# Flory–Huggins critical point and theta condition

## Statement

**System and conventions.** Two liquids of flexible chains are mixed at temperature $T$ and fixed pressure. A molecule of component $i$ occupies $N_i$ reference volumes $v$. With $n_i$ molecules of component $i$, the mixture contains $M=N_1n_1+N_2n_2$ reference volumes, and the volume fractions are $\phi_i=N_in_i/M$, so that $\phi_1+\phi_2=1$. Below, $\phi$ without an index means $\phi_2$, and a prime means a derivative with respect to $\phi$.

**Premises.**

1. The free energy of mixing is $\Delta G=MkT\,g$ with
$$g(\phi)=\frac{\phi_1}{N_1}\ln\phi_1+\frac{\phi_2}{N_2}\ln\phi_2+\chi\,\phi_1\phi_2. \tag{1}$$
2. The interaction parameter $\chi$ is defined per reference volume. It may depend on $T$, but not on composition or chain length.
3. Volumes are additive, and $v$ is independent of pressure and composition.
4. Each component has a single chain length, and interfacial free energy is left out.

**Result A: critical point.** The critical composition and interaction parameter are
$$\phi_{2c}=\frac{\sqrt{N_1}}{\sqrt{N_1}+\sqrt{N_2}},\qquad
\chi_c=\frac12\left(\frac1{\sqrt{N_1}}+\frac1{\sqrt{N_2}}\right)^2. \tag{2}$$
For $\chi\le\chi_c$ the homogeneous mixture is stable at every composition. For $\chi>\chi_c$ there are compositions at which the mixture lowers its free energy by separating into two phases. As $\chi$ falls to $\chi_c$, the two phases formed from a mixture of composition $\phi_{2c}$ become identical.

**Result B: theta condition.** Let component 1 be a solvent with $N_1=1$ and component 2 a polymer with $N_2=N$. The osmotic pressure $\Pi$ of the solution obeys
$$\frac{\Pi v}{kT}=\frac{\phi}{N}+\left(\frac12-\chi\right)\phi^2+\frac{\phi^3}{3}+\cdots,\qquad 0\le\phi<1. \tag{3}$$
The second virial coefficient vanishes at $\chi=\tfrac12$, whatever the chain length. This value is also the limit of $\chi_c$ for $N\to\infty$.

**Result C: Shultz–Flory line.** Suppose in addition that
$$\chi(T)=\frac12-\psi\left(1-\frac{\Theta}{T}\right),\qquad \psi>0,\quad \Theta>0, \tag{4}$$
with $\psi$ and $\Theta$ independent of $T$ and $N$. Then the critical temperature satisfies
$$\frac1{T_c}=\frac1\Theta+\frac1{\psi\Theta}\left(\frac1{\sqrt N}+\frac1{2N}\right). \tag{5}$$
A plot of $1/T_c$ against $N^{-1/2}+1/(2N)$ is a straight line with intercept $1/\Theta$ and slope $1/(\psi\Theta)$. Phase separation occurs below $T_c$.

## Proof of Result A

### Step 1. Stability and curvature

Let a homogeneous mixture of composition $\phi$ split into two phases of compositions $a$ and $b$, which hold the fractions $w$ and $1-w$ of the volume. Conservation of the components requires
$$\phi=wa+(1-w)b.$$
By premises 1, 3 and 4, the free energy per reference volume changes, in units of $kT$, from $g(\phi)$ to $wg(a)+(1-w)g(b)$. The free energies of the pure components contribute equally before and after, because the amounts are conserved.

If $g$ is strictly convex, then $wg(a)+(1-w)g(b)>g(\phi)$ for every split with $a\ne b$ and $0<w<1$. The homogeneous mixture is then stable. The same inequality, applied repeatedly, covers a split into more than two phases.

If $g''(\phi)<0$, take $a=\phi-\varepsilon$, $b=\phi+\varepsilon$ and $w=\tfrac12$. The change in free energy is
$$\tfrac12\left[g(\phi-\varepsilon)+g(\phi+\varepsilon)\right]-g(\phi)=\tfrac12g''(\phi)\,\varepsilon^2+O(\varepsilon^4),$$
which is negative for sufficiently small $\varepsilon$. The homogeneous mixture is then unstable.

### Step 2. The derivatives

Put $\phi_1=1-\phi$ and $\phi_2=\phi$ in (1). Since $d\phi_1/d\phi=-1$,
$$g'=-\frac{\ln(1-\phi)+1}{N_1}+\frac{\ln\phi+1}{N_2}+\chi(1-2\phi),$$
$$g''=\frac1{N_1(1-\phi)}+\frac1{N_2\phi}-2\chi, \tag{6}$$
$$g'''=\frac1{N_1(1-\phi)^2}-\frac1{N_2\phi^2}. \tag{7}$$

The boundary of local stability, the spinodal, is given by $g''=0$. Solved for $\chi$, it reads
$$\chi_s(\phi)=\frac12\left[\frac1{N_1(1-\phi)}+\frac1{N_2\phi}\right].$$
Its derivative is $\chi_s'=g'''/2$, because $\chi$ is constant in (6) and drops out of (7). The lowest point of the spinodal therefore satisfies both $g''=0$ and $g'''=0$.

### Step 3. Solving the two conditions

Set (7) to zero. All quantities are positive inside the composition interval, so the positive square root may be taken:
$$\sqrt{N_2}\,\phi=\sqrt{N_1}\,(1-\phi).$$
Collecting the terms in $\phi$ gives
$$\phi_{2c}=\frac{\sqrt{N_1}}{S},\qquad \phi_{1c}=\frac{\sqrt{N_2}}{S},\qquad S=\sqrt{N_1}+\sqrt{N_2}.$$
Insert these fractions into $\chi_s$:
$$\chi_c=\frac12\left[\frac{S}{N_1\sqrt{N_2}}+\frac{S}{N_2\sqrt{N_1}}\right]
=\frac{S}{2\sqrt{N_1N_2}}\left(\frac1{\sqrt{N_1}}+\frac1{\sqrt{N_2}}\right).$$
Since $S/\sqrt{N_1N_2}=1/\sqrt{N_1}+1/\sqrt{N_2}$, this is the second formula in (2).

### Step 4. Stability at every composition for $\chi\le\chi_c$

Write $\alpha=1/\sqrt{N_1}$ and $\beta=1/\sqrt{N_2}$. With $\phi_1+\phi_2=1$,
$$\begin{aligned}
\frac{\alpha^2}{\phi_1}+\frac{\beta^2}{\phi_2}-(\alpha+\beta)^2
&=\frac{\alpha^2\phi_2(1-\phi_1)+\beta^2\phi_1(1-\phi_2)-2\alpha\beta\phi_1\phi_2}{\phi_1\phi_2}\\
&=\frac{(\alpha\phi_2-\beta\phi_1)^2}{\phi_1\phi_2}.
\end{aligned}$$
The second line uses $1-\phi_1=\phi_2$ and $1-\phi_2=\phi_1$. Because $(\alpha+\beta)^2=2\chi_c$, equation (6) becomes
$$g''=2(\chi_c-\chi)+\frac{(\alpha\phi_2-\beta\phi_1)^2}{\phi_1\phi_2}. \tag{8}$$

The last term is nonnegative and vanishes at the single composition $\phi_{2c}$. For $\chi<\chi_c$ it follows that $g''>0$ throughout the interval. For $\chi=\chi_c$, $g''$ is positive except at that one point, so $g'$ is still strictly increasing. In both cases $g$ is strictly convex, and Step 1 proves stability at every composition.

### Step 5. Separation for $\chi>\chi_c$

At $\phi=\phi_{2c}$, equation (8) gives $g''=2(\chi_c-\chi)<0$. By continuity, $g''$ is negative on an interval around $\phi_{2c}$. Step 1 proves that mixtures in this interval lower their free energy by separating.

### Step 6. The two phases merge at the critical point

Fix $\chi>\chi_c$ and the overall composition $\phi_{2c}$. The function $g$ is continuous on $0\le\phi\le1$ when $x\ln x$ is assigned its limit 0 at $x=0$. The free energy of a two-phase split therefore has a minimum over the closed, bounded set of allowed $(a,b,w)$. By Step 5 this minimum lies below $g(\phi_{2c})$. Hence the minimizing phases can be labelled so that $a<\phi_{2c}<b$.

The chord from $(a,g(a))$ to $(b,g(b))$ does not lie above $g$ between $a$ and $b$. Suppose that $g$ were below the chord at some intermediate composition $d$. If $d\le\phi_{2c}$, replacing phase $a$ by $d$ would lower the free energy at overall composition $\phi_{2c}$. If $d\ge\phi_{2c}$, replacing phase $b$ by $d$ would lower it. Either replacement contradicts the minimum. Thus, for $0\le t\le1$,
$$g(ta+(1-t)b)\ge t\,g(a)+(1-t)\,g(b). \tag{9}$$

Now let $\chi$ fall to $\chi_c$ through a sequence of values. The pairs $(a,b)$ are bounded, so any such sequence has a subsequence along which they converge to some $(a_0,b_0)$ with $a_0\le\phi_{2c}\le b_0$. The functions $g$ converge uniformly, since they differ by a multiple of $\phi(1-\phi)$. Inequality (9) consequently holds for $a_0$, $b_0$ and the function $g$ at $\chi_c$. That function is strictly convex by Step 4, so $a_0=b_0=\phi_{2c}$. Every convergent subsequence has this same limit, and therefore both phase compositions tend to $\phi_{2c}$. This completes the proof of Result A.

## Proof of Result B

### Step 7. Chemical potential of the solvent

Set $N_1=1$ and $N_2=N$. Then $M=n_1+Nn_2$ and $\phi=Nn_2/M$. At fixed $n_2$,
$$\frac{\partial M}{\partial n_1}=1,\qquad
\frac{\partial\phi}{\partial n_1}=-\frac{Nn_2}{M^2}=-\frac{\phi}{M}.$$
Let $\mu_1^\circ$ be the chemical potential of the pure solvent at the same temperature and pressure. Differentiation of $\Delta G=MkTg$ gives
$$\mu_1-\mu_1^\circ=kT\left(g+M g'\frac{\partial\phi}{\partial n_1}\right)=kT(g-\phi g'). \tag{10}$$
From (1) and the expression for $g'$,
$$g=(1-\phi)\ln(1-\phi)+\frac{\phi\ln\phi}{N}+\chi\phi-\chi\phi^2,$$
$$\phi g'=-\phi\ln(1-\phi)-\phi+\frac{\phi\ln\phi+\phi}{N}+\chi\phi-2\chi\phi^2.$$
Subtraction cancels the terms in $\phi\ln\phi$ and the linear terms in $\chi$:
$$\frac{\mu_1-\mu_1^\circ}{kT}=\ln(1-\phi)+\left(1-\frac1N\right)\phi+\chi\phi^2. \tag{11}$$

### Step 8. Osmotic equilibrium

A membrane permeable to solvent separates the solution at pressure $P+\Pi$ from pure solvent at pressure $P$. Equilibrium requires equal solvent chemical potentials on the two sides.

The pressure derivative of $\mu_1$ is the partial volume of a solvent molecule, which premise 3 sets to the constant $v$. Raising the pressure of the solution by $\Pi$ therefore adds $\Pi v$ to its solvent chemical potential. The equilibrium condition is
$$\mu_1(P,\phi)+\Pi v=\mu_1^\circ(P).$$
With (11),
$$\frac{\Pi v}{kT}=-\ln(1-\phi)-\left(1-\frac1N\right)\phi-\chi\phi^2. \tag{12}$$

### Step 9. Virial expansion

For $0\le\phi<1$, the logarithm has the convergent series
$$-\ln(1-\phi)=\phi+\frac{\phi^2}{2}+\frac{\phi^3}{3}+\cdots.$$
Its linear term cancels the $-\phi$ in (12) and leaves $\phi/N$. The quadratic terms combine to $(\tfrac12-\chi)\phi^2$. This proves (3), and the quadratic coefficient vanishes at $\chi=\tfrac12$ for every $N$.

For a solvent with $N_1=1$, equation (2) becomes
$$\phi_c=\frac1{1+\sqrt N},\qquad
\chi_c=\frac12\left(1+\frac1{\sqrt N}\right)^2=\frac12+\frac1{\sqrt N}+\frac1{2N}. \tag{13}$$
Hence $\chi_c\to\tfrac12$ and $\phi_c\to0$ as $N\to\infty$. At finite $N$, $\chi_c>\tfrac12$, so the second virial coefficient is negative at the critical point. Result B is proved.

### Step 10. How the virial terms produce the critical point

By (10) and the equilibrium condition, $\Pi v/kT=\phi g'-g$. Differentiation at fixed $T$ gives
$$\frac{v}{kT}\frac{d\Pi}{d\phi}=\phi g'',\qquad
\frac{v}{kT}\frac{d^2\Pi}{d\phi^2}=g''+\phi g'''.$$
For $\phi>0$, the conditions $g''=g'''=0$ are therefore equivalent to the vanishing of the first two derivatives of the osmotic pressure.

Apply these conditions to the expansion truncated after $\phi^3/3$. They read
$$\frac1N+2\left(\frac12-\chi\right)\phi+\phi^2=0,\qquad
2\left(\frac12-\chi\right)+2\phi=0.$$
The second gives $\tfrac12-\chi=-\phi$. The first then gives $\phi^2=1/N$, so the truncated expansion has its critical point at
$$\phi=\frac1{\sqrt N},\qquad \chi=\frac12+\frac1{\sqrt N}.$$
Comparison with (13) shows that the truncation reproduces the leading large-$N$ forms of $\phi_c$ and $\chi_c-\tfrac12$. At this order, the critical point results from a negative pair term balanced by the translational term $\phi/N$ and the positive cubic term.

## Proof of Result C

### Step 11. From interaction parameter to temperature

At the critical temperature, $\chi(T_c)=\chi_c$. Equations (4) and (13) give
$$\frac12-\psi\left(1-\frac\Theta{T_c}\right)=\frac12+\frac1{\sqrt N}+\frac1{2N}.$$
Cancel $\tfrac12$ and divide by $\psi$:
$$\frac\Theta{T_c}=1+\frac1\psi\left(\frac1{\sqrt N}+\frac1{2N}\right).$$
Division by $\Theta$ yields (5).

The derivative of (4) is $d\chi/dT=-\psi\Theta/T^2<0$. Thus $\chi>\chi_c$ is equivalent to $T<T_c$, and Result A places phase separation below $T_c$. The added term in (5) is positive and decreases with $N$. Consequently $T_c$ lies below $\Theta$, rises with chain length, and tends to $\Theta$ as $N\to\infty$. At $T=\Theta$, (4) gives $\chi=\tfrac12$, so $\Theta$ is the temperature at which the second virial coefficient vanishes. Result C is proved.

### Step 12. Spinodal compositions of a polymer solution

For $N_1=1$ and $N_2=N$, multiply $g''=0$ by $N\phi(1-\phi)$:
$$N\phi+1-\phi=2\chi N\phi(1-\phi).$$
With $s=2\chi N-N+1$, this is the quadratic equation
$$2\chi N\phi^2-s\phi+1=0,$$
whose roots are
$$\phi_\pm=\frac{s\pm\sqrt{s^2-8\chi N}}{4\chi N}. \tag{14}$$
For $\chi>\chi_c$, $g''$ is negative at $\phi_c$ by (8) and tends to $+\infty$ at both ends of the composition interval by (6). The two roots are therefore real and enclose $\phi_c$. Between them the homogeneous solution is locally unstable.

## Numerical illustration: a model of polyisobutylene in diisobutyl ketone

The polymer is component 2, and the ketone is the solvent with $N_1=1$. The model uses an assumed theta temperature $\Theta$ = 330 K and an assumed entropy parameter $\psi$ = 0.6. The numbers below are results of this model. Three chain lengths are chosen, each counted in solvent volumes. Equations (13) and (5) give:

| $N$ | $\phi_c$ | $\chi_c$ | $T_c$ / K |
|---:|---:|---:|---:|
| 100 | 0.0909 | 0.605 | 280.9 |
| 1000 | 0.0307 | 0.532 | 313.2 |
| 10000 | 0.00990 | 0.510 | 324.6 |

The Shultz–Flory line through these points has the slope $1/(\psi\Theta)$ = 0.00505 K$^{-1}$ and the intercept $1/\Theta$ = 0.00303 K$^{-1}$.

Now set the temperature to 300 K. Equation (4) gives $\chi$ = 0.560, and the second virial coefficient in (3) is $\tfrac12-\chi$ = −0.0600. The chain with $N$ = 100 has its critical temperature below 300 K, so its solution is stable at every composition. The chain with $N$ = 1000 has its critical temperature above 300 K, so its solution separates over a range of compositions. For this chain, (14) gives the spinodal volume fractions $\phi_-$ = 0.00902 and $\phi_+$ = 0.0990, which enclose the critical fraction 0.0307.

Step 12 is illustrated by the spinodal temperature, plotted against $\phi$ for the three chain lengths with $\Theta$ = 330 K and $\psi$ = 0.6 held fixed. Each curve has its maximum at the critical point, and the homogeneous solution is locally unstable below the curve. The horizontal line at 300 K passes above the whole curve for $N$ = 100 and cuts the curve for $N$ = 1000 at $\phi_-$ and $\phi_+$.

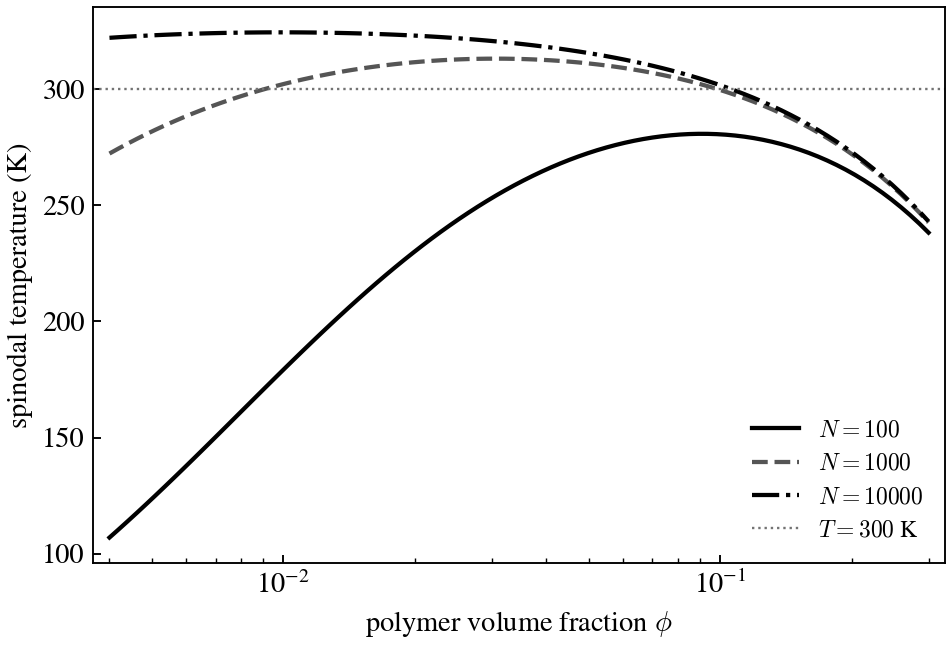

